\section*{Dissociation failure of the simple molecular-orbital function}

\subsection*{Statement}

Two nuclei A and B, each of charge $Z$, are held at a distance $R$ and share two electrons. Let $a$ and $b$ be normalised 1s orbitals of exponent $\zeta$ on A and B. The simple molecular-orbital (MO) function puts both electrons, as a singlet, into $\sigma_g\propto a+b$. For fixed $\zeta>0$ and large $R$ its energy in hartree is
\begin{equation}
E(R)=2E_a+\frac{1}{2}(aa|aa)+\frac{Z^2-2Z+\frac{1}{2}}{R}+\varepsilon(R),
\label{main}
\end{equation}
where $\varepsilon(R)$ is exponentially small and
\begin{equation}
E_a=\frac{\zeta^2}{2}-Z\zeta,\qquad (aa|aa)=\frac{5\zeta}{8}.
\label{atom}
\end{equation}
For $Z=1$ the third term of (\ref{main}) is $-1/(2R)$. The limit of infinite separation is
\begin{equation}
E_\infty(\zeta)=\zeta^2-2Z\zeta+\frac{5\zeta}{16}.
\label{limit}
\end{equation}
For $Z>5/32$ this function has its minimum at
\begin{equation}
\zeta^*=Z-\frac{5}{32},\qquad E_\infty(\zeta^*)=-\left(Z-\frac{5}{32}\right)^2 .
\label{opt}
\end{equation}
For H$_2$ the minimum is $-0.712$ hartree, whereas two separate hydrogen atoms have the energy $-1$ hartree. The cause is that the function becomes half covalent and half ionic, so that half of the repulsion $(aa|aa)$ remains in the limit $R\to\infty$.

The MO limit $E_\infty(\zeta)$ is compared with the energy $2E_a$ of two separate atoms built from the same orbitals, both plotted against the exponent $\zeta$ for $Z=1$. The MO curve lies higher at every exponent shown, and the gap $(aa|aa)/2$ widens as $\zeta$ grows. Its minimum is therefore shifted to a smaller exponent, but it stays well above the minimum for the separate atoms.

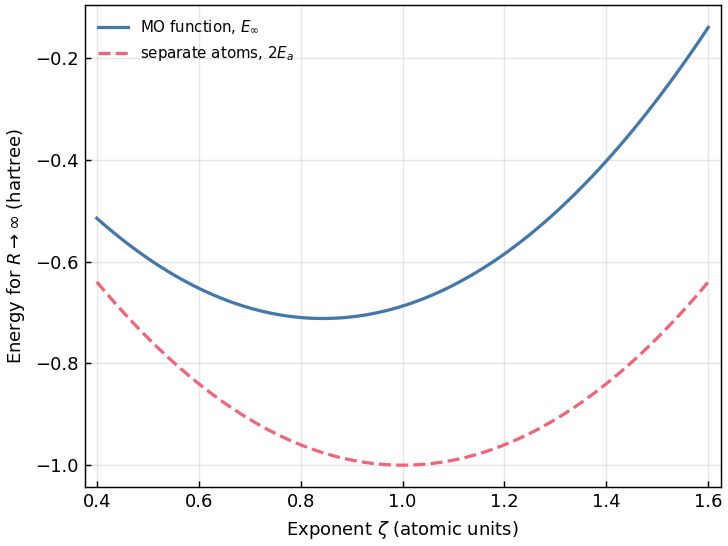

\subsection*{Premises and conventions}

The nuclei are fixed, the Hamiltonian is non-relativistic, and hartree atomic units are used:
\begin{equation}
H=h(1)+h(2)+\frac{1}{r_{12}}+\frac{Z^2}{R},\qquad
h=-\frac{1}{2}\nabla^2-\frac{Z}{r_a}-\frac{Z}{r_b}.
\end{equation}
Here $r_a$ and $r_b$ are the distances of an electron from A and B. The orbitals are
\begin{equation}
a=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_a},\qquad
b=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_b},\qquad
\sigma_g=\frac{a+b}{\sqrt{2(1+S)}},
\end{equation}
with $S=\langle a|b\rangle$. Two-electron integrals are written by charge densities,
\begin{equation}
(pq|rs)=\int\!\!\int \frac{p(1)q(1)\,r(2)s(2)}{r_{12}}\,d\tau_1 d\tau_2 .
\end{equation}
A quantity is called exponentially small if, for large $R$, its magnitude stays below a constant times $e^{-\zeta R/2}$. The constant may depend on $\zeta$ and $Z$.

\subsection*{Proof}

\paragraph{Step 1: the energy in atomic integrals.}
The space part of the wave function is $\sigma_g(1)\sigma_g(2)$, and the singlet spin factor is normalised. Since $H$ contains no spin,
\begin{equation}
E=2\langle\sigma_g|h|\sigma_g\rangle+(\sigma_g\sigma_g|\sigma_g\sigma_g)+\frac{Z^2}{R}.
\label{energy}
\end{equation}
Reflection in the plane midway between the nuclei exchanges $a$ and $b$, so $h_{aa}=h_{bb}$, $(aa|aa)=(bb|bb)$ and $(aa|ab)=(bb|ab)$. Expanding the orbital gives
\begin{equation}
\langle\sigma_g|h|\sigma_g\rangle=\frac{h_{aa}+h_{ab}}{1+S}.
\label{one}
\end{equation}
The density $\sigma_g^2$ equals $(a^2+b^2+2ab)/[2(1+S)]$, and therefore
\begin{equation}
(\sigma_g\sigma_g|\sigma_g\sigma_g)=
\frac{(aa|aa)+(aa|bb)+2(ab|ab)+4(aa|ab)}{2(1+S)^2}.
\label{two}
\end{equation}

\paragraph{Step 2: terms with the product $ab$ vanish exponentially.}
By the triangle inequality $r_a+r_b\ge R$. Splitting the exponential into two equal factors gives
\begin{equation}
ab=\frac{\zeta^3}{\pi}e^{-\zeta(r_a+r_b)}\le e^{-\zeta R/2}f,\qquad
f=\frac{\zeta^3}{\pi}e^{-\zeta r_a/2}.
\end{equation}
The integral of $f$ over space is 64. The electrostatic potential of $f$ at distance $r$ from A is
\begin{equation}
4\pi\left[\frac{1}{r}\int_0^r s^2f(s)\,ds+\int_r^\infty sf(s)\,ds\right]
\le 4\pi\int_0^\infty sf(s)\,ds=16\zeta ,
\end{equation}
because $s^2/r\le s$ in the first integral. Consequently $S\le 64\,e^{-\zeta R/2}$, and the potential of the density $ab$ is nowhere above $16\zeta e^{-\zeta R/2}$.

The integrals $\langle a|1/r_a|b\rangle$ and $\langle a|1/r_b|b\rangle$ are this potential at A and at B. The integral $(aa|ab)$ is its average over the normalised density $a^2$, and $(ab|ab)$ is at most its upper bound times $S$. All four are exponentially small.

The kinetic operator acts on a 1s orbital as
\begin{equation}
-\frac{1}{2}\nabla^2 b=\left(-\frac{\zeta^2}{2}+\frac{\zeta}{r_b}\right)b .
\label{kin}
\end{equation}
It follows that
\begin{equation}
h_{ab}=-\frac{\zeta^2}{2}S+(\zeta-Z)\left\langle a\left|\frac{1}{r_b}\right|b\right\rangle
-Z\left\langle a\left|\frac{1}{r_a}\right|b\right\rangle ,
\end{equation}
which is exponentially small as well.

\paragraph{Step 3: the remaining integrals.}
The spherical density $a^2$ produces at distance $r$ from A the potential
\begin{equation}
V(r)=\frac{4\zeta^3}{r}\int_0^r s^2e^{-2\zeta s}ds+4\zeta^3\int_r^\infty se^{-2\zeta s}ds
=\frac{1}{r}-e^{-2\zeta r}\left(\frac{1}{r}+\zeta\right).
\label{pot}
\end{equation}
Its value at the centre is $V(0)=\langle a|1/r_a|a\rangle=\zeta$. With (\ref{kin}) written for $a$, the kinetic energy is $-\zeta^2/2+\zeta^2=\zeta^2/2$. Adding the attraction $-Z\zeta$ to nucleus A gives $E_a$ of (\ref{atom}), and the attraction to nucleus B adds $-ZV(R)$:
\begin{equation}
h_{aa}=E_a-ZV(R).
\end{equation}
By (\ref{pot}), $V(R)$ differs from $1/R$ by an exponentially small amount.

The repulsion of two electrons on one centre is
\begin{equation}
(aa|aa)=4\zeta^3\int_0^\infty r^2e^{-2\zeta r}V(r)\,dr
=4\zeta^3\left(\frac{1}{4\zeta^2}-\frac{1}{16\zeta^2}-\frac{1}{32\zeta^2}\right)=\frac{5\zeta}{8}.
\end{equation}

For electrons on different centres, $V(r_a)$ is averaged over $b^2$. The average of $1/r_a$ over $b^2$ is $V(R)$, so
\begin{equation}
(aa|bb)=V(R)-\int b^2e^{-2\zeta r_a}\left(\frac{1}{r_a}+\zeta\right)d\tau .
\end{equation}
In the last integral $b^2e^{-2\zeta r_a}=(\zeta^3/\pi)e^{-2\zeta(r_a+r_b)}\le e^{-\zeta R}(\zeta^3/\pi)e^{-\zeta r_a}$. The integral is therefore at most $e^{-\zeta R}$ times a finite constant, and $(aa|bb)$ equals $1/R$ up to an exponentially small term.

\paragraph{Step 4: assembly.}
Insert these results into (\ref{energy})--(\ref{two}). Replacing $1+S$ by 1 changes the energy by an exponentially small amount, since $h_{aa}$, $(aa|aa)$ and $(aa|bb)$ stay bounded. This leaves
\begin{equation}
E=2\left(E_a-\frac{Z}{R}\right)+\frac{1}{2}\left[(aa|aa)+\frac{1}{R}\right]+\frac{Z^2}{R}+\varepsilon(R),
\end{equation}
which is (\ref{main}). Letting $R\to\infty$ and inserting (\ref{atom}) gives (\ref{limit}).

\paragraph{Step 5: covalent and ionic halves.}
For $S\to0$ the functions
\begin{equation}
\Psi_{\mathrm{cov}}=\frac{a(1)b(2)+b(1)a(2)}{\sqrt2},\qquad
\Psi_{\mathrm{ion}}=\frac{a(1)a(2)+b(1)b(2)}{\sqrt2}
\end{equation}
become orthonormal, and multiplying out the MO function gives
\begin{equation}
\sigma_g(1)\sigma_g(2)\to\frac{\Psi_{\mathrm{cov}}+\Psi_{\mathrm{ion}}}{\sqrt2}.
\end{equation}
Each part has the weight 1/2. With exponentially small terms dropped, the energies of the parts are
\begin{equation}
E_{\mathrm{cov}}=2E_a+\frac{(Z-1)^2}{R},\qquad
E_{\mathrm{ion}}=2E_a+(aa|aa)+\frac{Z^2-2Z}{R}.
\label{parts}
\end{equation}
The matrix element of $H$ between the two parts contains a factor $S$, $h_{ab}$ or $(aa|ab)$ in each term and is dropped too. The mean of the two energies reproduces (\ref{main}). The covalent function, built from the same orbitals, tends to $2E_a$. The excess $(aa|aa)/2$ thus comes from the fixed equal mixture, not from the choice of $a$ and $b$.

\paragraph{Step 6: the best exponent.}
Completing the square in (\ref{limit}) gives
\begin{equation}
E_\infty(\zeta)=\left[\zeta-\left(Z-\frac{5}{32}\right)\right]^2-\left(Z-\frac{5}{32}\right)^2 ,
\end{equation}
which proves (\ref{opt}). For a separate atom, $E_a=\frac{1}{2}(\zeta-Z)^2-\frac{1}{2}Z^2$ is lowest at $\zeta=Z$. By (\ref{kin}) the orbital is then an eigenfunction of the one-centre Hamiltonian, with eigenvalue $-Z^2/2$. Two separate atoms have the energy $-Z^2$, and the MO limit lies above it by
\begin{equation}
Z^2-\left(Z-\frac{5}{32}\right)^2=\frac{5Z}{16}-\left(\frac{5}{32}\right)^2 .
\end{equation}
The first term is the excess at $\zeta=Z$, and the second is what the adjustment of the exponent recovers. For $Z=1$ the best exponent is 0.844 and the remaining excess is 0.288 hartree. $\Box$

\subsection*{Numerical illustration: a model of the Li$_2$ valence pair}

Each lithium core is represented by a centre of charge $+1$ with one valence orbital, $a$ or $b$. The orbital is kept the same in the atom and in both ions. Terms containing the product $ab$ are dropped, and charges on different centres interact as point charges. The ionisation energy $I=5.4$ eV and the electron affinity $A=0.6$ eV are assumed parameters of the model.

Relative to the bare core, the atom has the energy $E_a=-I$ and the anion has the energy $-I-A$. With an unchanged orbital the anion energy is also $-2I+U$, where $U=(aa|aa)$. Equating the two gives
\begin{equation}
U=I-A ,
\end{equation}
that is, $U=4.80$ eV. With $C=e^2/(4\pi\epsilon_0R)$, the energies (\ref{parts}) for singly charged centres become $E_{\mathrm{cov}}=-2I$ and $E_{\mathrm{ion}}=-2I+U-C$. Their mean gives
\begin{equation}
E_{\mathrm{MO}}(R)-2E_a=\frac{U-C}{2}.
\end{equation}

At $R=20$ \AA{} the attraction is $C=0.720$ eV, and the MO energy lies 2.04 eV above two neutral atoms. For $R\to\infty$ the excess rises to $U/2=2.40$ eV. The total valence energy then tends to $-8.40$ eV instead of $-2I=-10.8$ eV.

Letting the mixture vary removes the excess within the same model. With $\sigma_u=(a-b)/\sqrt2$, the Hamiltonian in the basis $\sigma_g^2,\sigma_u^2$ is
\begin{equation}
-2I\left(\begin{array}{cc}1&0\\0&1\end{array}\right)
+\frac{U-C}{2}\left(\begin{array}{cc}1&1\\1&1\end{array}\right).
\end{equation}
Its eigenvalues are $-2I$ and $-2I+U-C$. Since $U>C$ at this distance, the lower one is $-2I$, the energy of two neutral atoms, and its eigenvector $(\sigma_g^2-\sigma_u^2)/\sqrt2$ is the covalent function.